\section{Boundary-condition independence for isothermal surface patches}

\subsection{Statement and conventions}

A package occupies a connected, bounded region $\Omega$ with Lipschitz boundary. Its surface carries $N\ge 1$ patches $S_1,\dots,S_N$ of positive area, separated from one another by finite distances. Patch $S_i$ has one temperature $T_i$, and the rest of the surface is adiabatic. For a QFN package the patches are the exposed pad ($p$), the leads ($l$) and the mould top ($t$), so that $N=3$; the lead surfaces together form one patch with one temperature.

The conductivity $k(\mathbf r)$ is a symmetric tensor, independent of temperature, bounded and uniformly positive definite. Die attach and other interface layers belong to $\Omega$ with their own $k$. The heat source is $P\,g(\mathbf r)$, where $P$ is the total power and the shape $g\ge 0$ is fixed, square integrable and normalised to $\int_\Omega g\,dV=1$. The state is steady. Heat flow $Q_i$ counts as positive when it leaves the package through $S_i$.

The junction temperature is the source-weighted mean
\begin{equation}
T_J=\langle T\rangle ,\qquad \langle v\rangle=\int_\Omega g\,v\,dV .
\label{eq:mean}
\end{equation}

\textbf{Result.} There are real conductances $G_{Ji}$ and $G_{ij}=G_{ji}$, fixed by $\Omega$, $k$, $g$ and the patches, such that
\begin{equation}
P=\sum_i G_{Ji}(T_J-T_i),\qquad
Q_i=G_{Ji}(T_J-T_i)+\sum_{j\ne i}G_{ij}(T_j-T_i).
\label{eq:network}
\end{equation}
This is a symmetric network of $N+1$ nodes. It has one conductance per pair of nodes, hence at most $N(N+1)/2$ independent ones, and it represents the package exactly for every external cooling that acts through the patches. A conductance $G_{ij}$ between two patches may be negative.

\subsection{Two preliminaries}

\textbf{Heat balance.} Let $V$ be the set of fields with square-integrable gradient that are constant on each patch, and let $V_0$ be the subset that vanishes on all patches. The heat equation is $-\nabla\cdot(k\nabla T)=Pg$. Multiplying it by a field $v\in V$ with patch values $v_i$ and integrating by parts gives
\begin{equation}
\int_\Omega \nabla v\cdot k\nabla T\,dV=P\langle v\rangle-\sum_i v_iQ_i .
\label{eq:balance}
\end{equation}
For $v\in V_0$ the last sum is absent, and \eqref{eq:balance} is the weak form of the heat equation with adiabatic free surface. For the other $v$ it defines the total flows $Q_i$, even where the flux density diverges at a patch edge.

Given $P$ and all $T_i$, the Lax--Milgram theorem supplies a solution. It is unique: the difference $d$ of two solutions lies in $V_0$, and \eqref{eq:balance} with $v=d$ gives $\int\nabla d\cdot k\nabla d\,dV=0$. Thus $d$ is constant, and it vanishes on the patches, so $d=0$.

\textbf{Reduction of the cooling problem.} An external cooling is any set of relations between the values $T_1,\dots,T_N$ and $Q_1,\dots,Q_N$. The relations may be nonlinear, may contain several ambient temperatures and may couple patches, for instance pad and leads through a board. It suffices to prove two things:
\begin{itemize}
\item every steady field obeys \eqref{eq:network};
\item $\sum_iG_{Ji}>0$.
\end{itemize}
Indeed, a field that satisfies the cooling relations then yields a network solution with the same terminal values. Conversely, take a network solution and solve the field problem with its $P$ and $T_i$. The field obeys the first relation in \eqref{eq:network} with the same $P$ and $T_i$, and since $\sum_iG_{Ji}>0$ this relation fixes the same $T_J$. The second relation then gives the same $Q_i$, so the field satisfies the cooling relations too. Package and network therefore have the same terminal solutions under each cooling.

\subsection{First derivation: superposition and reciprocity}

Define $N$ source-free fields $\varphi_i$ and one heated field $\theta$, all with adiabatic free surface:
\begin{equation}
\begin{aligned}
-\nabla\cdot(k\nabla\varphi_i)&=0, & \varphi_i&=\delta_{ij}\ \text{on } S_j,\\
-\nabla\cdot(k\nabla\theta)&=g, & \theta&=0\ \text{on all } S_j .
\end{aligned}
\label{eq:basis}
\end{equation}
Linearity and uniqueness give
\begin{equation}
T=\sum_jT_j\varphi_j+P\theta .
\label{eq:super}
\end{equation}
Introduce the coefficients
\begin{equation}
C_{ij}=\int_\Omega\nabla\varphi_i\cdot k\nabla\varphi_j\,dV,\qquad
w_i=\langle\varphi_i\rangle,\qquad R_0=\langle\theta\rangle .
\label{eq:coeff}
\end{equation}
Since $k$ is symmetric, $C_{ij}=C_{ji}$.

\textbf{Patch flows.} Put $v=\varphi_i$ in \eqref{eq:balance}:
\begin{equation}
\sum_jC_{ij}T_j+P\int_\Omega\nabla\varphi_i\cdot k\nabla\theta\,dV=Pw_i-Q_i .
\label{eq:patchstep}
\end{equation}
The remaining integral vanishes. To see this, apply \eqref{eq:balance} to the source-free field $\varphi_i$ with test field $\theta\in V_0$; the right-hand side is zero, and the symmetry of $k$ allows the two fields to be exchanged. Hence
\begin{equation}
Q_i=Pw_i-\sum_jC_{ij}T_j .
\label{eq:Qi}
\end{equation}

\textbf{Junction temperature.} The weighted mean of \eqref{eq:super} is
\begin{equation}
T_J=\sum_jw_jT_j+PR_0 .
\label{eq:TJ}
\end{equation}
The same number $w_i$ thus gives the share of the power that leaves through $S_i$ when all patches are at zero, and the response of $T_J$ to $T_i$. This is the reciprocity between junction and patch.

Applying \eqref{eq:balance} to $\theta$ with $v=\theta$ gives $R_0=\int\nabla\theta\cdot k\nabla\theta\,dV$. This is positive, because $\theta$ could be constant only if it were zero, which $g\neq0$ excludes.

\textbf{Elimination of the power.} By uniqueness $\sum_i\varphi_i=1$. Therefore $\sum_iw_i=1$ and $\sum_jC_{ij}=0$. Equation \eqref{eq:TJ} becomes
\begin{equation}
P=\frac{1}{R_0}\Bigl(T_J-\sum_jw_jT_j\Bigr)=\sum_j\frac{w_j}{R_0}(T_J-T_j).
\label{eq:Pelim}
\end{equation}
Insert this into \eqref{eq:Qi} and use both sum rules to write all temperatures relative to $T_i$:
\begin{equation}
Q_i=\frac{w_i}{R_0}(T_J-T_i)
+\sum_{j\ne i}\Bigl(-C_{ij}-\frac{w_iw_j}{R_0}\Bigr)(T_j-T_i).
\label{eq:Qelim}
\end{equation}
Comparison with \eqref{eq:network} yields
\begin{equation}
G_{Ji}=\frac{w_i}{R_0},\qquad
G_{ij}=-C_{ij}-\frac{w_iw_j}{R_0}\quad(i\ne j).
\label{eq:G}
\end{equation}
The second expression is symmetric in $i$ and $j$, and $\sum_iG_{Ji}=1/R_0>0$. The coefficients contain no property of the cooling. There are $N$ conductances $G_{Ji}$ and $N(N-1)/2$ conductances $G_{ij}$, together $N(N+1)/2$. This completes the first derivation.

\textbf{Point temperatures.} At a point $\mathbf r_0$, \eqref{eq:super} gives the exact read-out
\begin{equation}
T(\mathbf r_0)=\sum_j\varphi_j(\mathbf r_0)T_j+P\,\theta(\mathbf r_0).
\label{eq:point}
\end{equation}
Suppose $\theta(\mathbf r_0)\ne0$ and $T(\mathbf r_0)$ replaces $T_J$ as a node. Then the coefficient of $-T_i$ in $P$ is $\varphi_i(\mathbf r_0)/\theta(\mathbf r_0)$, while that of $T(\mathbf r_0)$ in $Q_i$ is $w_i/\theta(\mathbf r_0)$. Symmetry requires $\varphi_i(\mathbf r_0)=w_i$ for every $i$. The mean \eqref{eq:mean} meets the corresponding condition by definition, and a hot-spot temperature is obtained from \eqref{eq:point} after the network has been solved.

\subsection{Second derivation: constrained minimum}

This route constructs no basis fields. It treats the $N+1$ node temperatures as constraints on a minimum. Collect them in $x=(T_J,T_1,\dots,T_N)$ and define
\begin{equation}
U(x)=\min_{u}\ \frac12\int_\Omega\nabla u\cdot k\nabla u\,dV,
\qquad u=T_i\ \text{on } S_i,\quad \langle u\rangle=T_J .
\label{eq:U}
\end{equation}

\textbf{The minimum exists and is unique.} Because the patches are separated, a smooth field with the required patch values exists. Because $g\ne0$, some $z\in V_0$ has $\langle z\rangle=1$; adding a multiple of it adjusts the mean. The admissible set is thus nonempty, and it is closed and affine. Differences of admissible fields vanish on the patches, so by the Poincar\'e inequality the quadratic functional is coercive and strictly convex on this set. It has one minimiser $u$.

\textbf{The minimiser is the steady field.} Stationarity means
\begin{equation}
\int_\Omega\nabla z\cdot k\nabla u\,dV=0
\quad\text{for all } z\in V_0 \text{ with } \langle z\rangle=0 .
\label{eq:stat}
\end{equation}
The left-hand side is a linear functional of $z\in V_0$ that vanishes wherever $\langle z\rangle$ does. It is therefore a multiple of $\langle z\rangle$:
\begin{equation}
\int_\Omega\nabla z\cdot k\nabla u\,dV=\lambda\langle z\rangle
\quad\text{for all } z\in V_0 .
\label{eq:lagrange}
\end{equation}
This is the weak heat equation with power $P=\lambda$ and adiabatic free surface. Conversely, a steady field satisfies \eqref{eq:stat}, and by convexity it is the minimiser for its own node temperatures. Steady fields and minimisers are the same fields, and the Lagrange multiplier of the junction constraint is the dissipated power.

\textbf{The flows are derivatives of $U$.} The constraints and \eqref{eq:stat} are linear, and the minimiser is unique, so $u$ depends linearly on $x$. Hence $U$ is a quadratic form. Change $x$ by $\delta x$ and let $\delta u$ be the change of the minimiser; its patch values are $\delta T_i$ and its weighted mean is $\delta T_J$. To first order, and with \eqref{eq:balance} for $v=\delta u$,
\begin{equation}
\delta U=\int_\Omega\nabla\delta u\cdot k\nabla u\,dV
=P\,\delta T_J-\sum_iQ_i\,\delta T_i .
\label{eq:dU}
\end{equation}
Therefore
\begin{equation}
P=\frac{\partial U}{\partial T_J},\qquad Q_i=-\frac{\partial U}{\partial T_i}.
\label{eq:grad}
\end{equation}

\textbf{The network follows.} Let $Y$ be the matrix of second derivatives of $U$. It is constant and symmetric, and $U=\tfrac12x^{\mathsf T}Yx$. Adding one constant to all node temperatures adds the same constant to $u$, since $\langle1\rangle=1$, and leaves all gradients unchanged. The flows are then unchanged as well, so every row of $Y$ sums to zero. With $G_{ab}=-Y_{ab}$ for $a\ne b$, where $a$ and $b$ run over $J,1,\dots,N$, the quadratic form becomes
\begin{equation}
U=\frac12\sum_{a<b}G_{ab}(x_a-x_b)^2 .
\label{eq:Unet}
\end{equation}
Differentiation according to \eqref{eq:grad} reproduces \eqref{eq:network}. The sum in \eqref{eq:Unet} has one term per pair of nodes, which is $N(N+1)/2$ terms.

Finally, $\sum_iG_{Ji}=Y_{JJ}=2U(1,0,\dots,0)$. The corresponding minimiser is zero on the patches and has mean one, so it is not constant and $U>0$. This completes the second derivation.

Since $x$ can be chosen freely and determines $P$ and all $Q_i$, the matrix $Y$ is unique. The conductances of the two routes are therefore equal. Moreover, $U\ge0$ for all $x$, so the network as a whole is passive even when single conductances are negative.

\subsection{A QFN model with three patches}

Take three one-dimensional legs with adiabatic sides that meet at a joint and end at the pad, the leads and the mould top. Their end-to-end conductances are $K_p$, $K_l$ and $K_t$, with sum $K$. The power is released uniformly along the pad leg, on which $\xi$ runs from 0 at the joint to 1 at the pad. Integration by parts along each leg, with heat balance at the joint, gives \eqref{eq:balance} with leg integrals in place of volume integrals, so both derivations apply.

On the pad leg the fields \eqref{eq:basis} are
\begin{equation}
\begin{aligned}
\varphi_p&=\frac{K_p}{K}+\Bigl(1-\frac{K_p}{K}\Bigr)\xi, &
\varphi_{l,t}&=\frac{K_{l,t}}{K}(1-\xi),\\
\theta&=\frac{1-\xi}{2K}+\frac{\xi(1-\xi)}{2K_p}. &&
\end{aligned}
\label{eq:legfields}
\end{equation}
On the other two legs the fields are linear. The integrals \eqref{eq:coeff} become
\begin{equation}
w_p=\frac{K+K_p}{2K},\quad w_{l,t}=\frac{K_{l,t}}{2K},\quad
R_0=\frac1{4K}+\frac1{12K_p},\quad C_{ij}=-\frac{K_iK_j}{K}\ (i\neq j).
\label{eq:legcoeff}
\end{equation}
With $D=K+3K_p$, \eqref{eq:G} gives the six conductances
\begin{equation}
\begin{aligned}
G_{Jp}&=\frac{6K_p(K+K_p)}{D}, & G_{Jl}&=\frac{6K_pK_l}{D}, & G_{Jt}&=\frac{6K_pK_t}{D},\\
G_{pl}&=-\frac{2K_pK_l}{D}, & G_{pt}&=-\frac{2K_pK_t}{D}, & G_{lt}&=\frac{K_lK_t}{D}.
\end{aligned}
\label{eq:legG}
\end{equation}
Two of them are negative. All six follow from three leg parameters, which shows why the general count is an upper bound.

For the assumed values $K_p=500$ mW/K, $K_l=50$ mW/K and $K_t=20$ mW/K the conductances in mW/K are
\begin{equation}
\begin{aligned}
G_{Jp}&=1550, & G_{Jl}&=72.5, & G_{Jt}&=29.0,\\
G_{pl}&=-24.2, & G_{pt}&=-9.66, & G_{lt}&=0.483.
\end{aligned}
\label{eq:legnumbers}
\end{equation}

Now let the power be 1 W and connect the patches to one ambient through assumed conductances $h_p$, $h_l$ and $h_t$, and pad to leads through an assumed board conductance $h_{pl}$. Cooling A favours the board, cooling B the mould top. Temperatures are rises above ambient.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Cooling A & Cooling B\\
\hline
$h_p$ (mW/K) & 40 & 5\\
$h_l$ (mW/K) & 10 & 3\\
$h_t$ (mW/K) & 2 & 50\\
$h_{pl}$ (mW/K) & 20 & 20\\
$T_J$ (K) & 20.17 & 45.40\\
$T_p$ (K) & 19.67 & 45.46\\
$T_l$ (K) & 17.62 & 43.28\\
$T_t$ (K) & 18.48 & 12.86\\
$(T_J-T_p)/P$ (K/W) & 0.494 & −0.0624\\
\hline
\end{tabular}
\end{center}

The same temperatures follow directly from the legs, without the network. With joint temperature $T_0$, the heated leg obeys
\begin{equation}
Q_p=K_p(T_0-T_p)+\frac P2,\qquad
T_J=\frac{T_0+T_p}{2}+\frac{P}{12K_p},
\label{eq:direct}
\end{equation}
while $Q_l=K_l(T_0-T_l)$, $Q_t=K_t(T_0-T_t)$ and $Q_p+Q_l+Q_t=P$. Solving these balances with either cooling returns the tabulated values. The quotient $(T_J-T_p)/P$ changes sign between the two coolings, whereas the six conductances stay fixed. That quotient is therefore a property of package and cooling together.

The quotient $(T_J-T_p)/P$ is plotted against the mould-top cooling conductance $h_t$, with the three leg conductances and $h_{pl}=20$ mW/K held fixed, for the $h_p$ and $h_l$ of cooling A (40 and 10 mW/K) and of cooling B (5 and 3 mW/K). Both curves fall as more heat is drawn through the mould top, but only the one with the weaker board cooling of B crosses zero, beyond which the pad is warmer than the mean junction. The tabulated coolings lie on these curves at $h_t=2$ mW/K for A and $h_t=50$ mW/K for B.

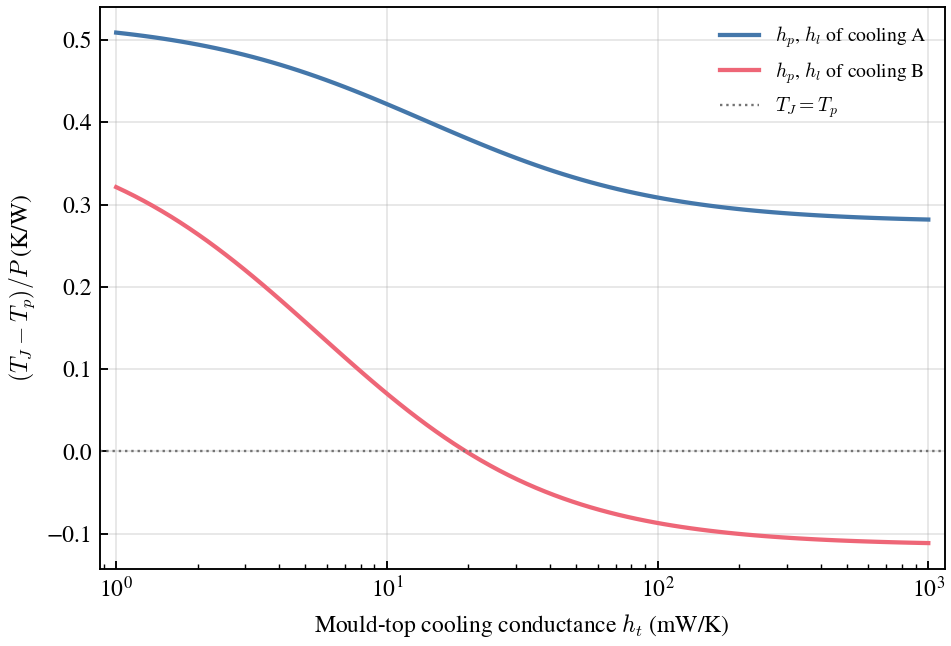

\subsection{What each route assumes}

\textbf{Both routes} assume a steady state, the stated conditions on $\Omega$, $k$ and $g$, isothermal patches and an adiabatic remainder of the surface. The isothermal condition lets each patch enter \eqref{eq:balance} through one temperature and one total flow. The fixed shape $g$ lets one number $P$ describe the source. The weighted mean \eqref{eq:mean} is the temperature conjugate to that number. The cooling itself need not be linear.

\textbf{The first route} uses the temperature independence of $k$ for the superposition \eqref{eq:super}. It uses the symmetry of $k$ twice: for $C_{ij}=C_{ji}$ and for the vanishing cross integral in \eqref{eq:patchstep}. It also needs the existence and uniqueness of the $N+1$ fields \eqref{eq:basis}. In return it gives explicit formulas for the conductances and the read-out \eqref{eq:point}.

\textbf{The second route} uses the symmetry of $k$ to identify the stationarity condition \eqref{eq:stat} with the heat equation, and its positive definiteness to secure a unique minimum. Temperature independence of $k$ makes $U$ quadratic and $Y$ constant. The symmetry of the network then follows from the equality of mixed second derivatives, and passivity from $U\ge0$.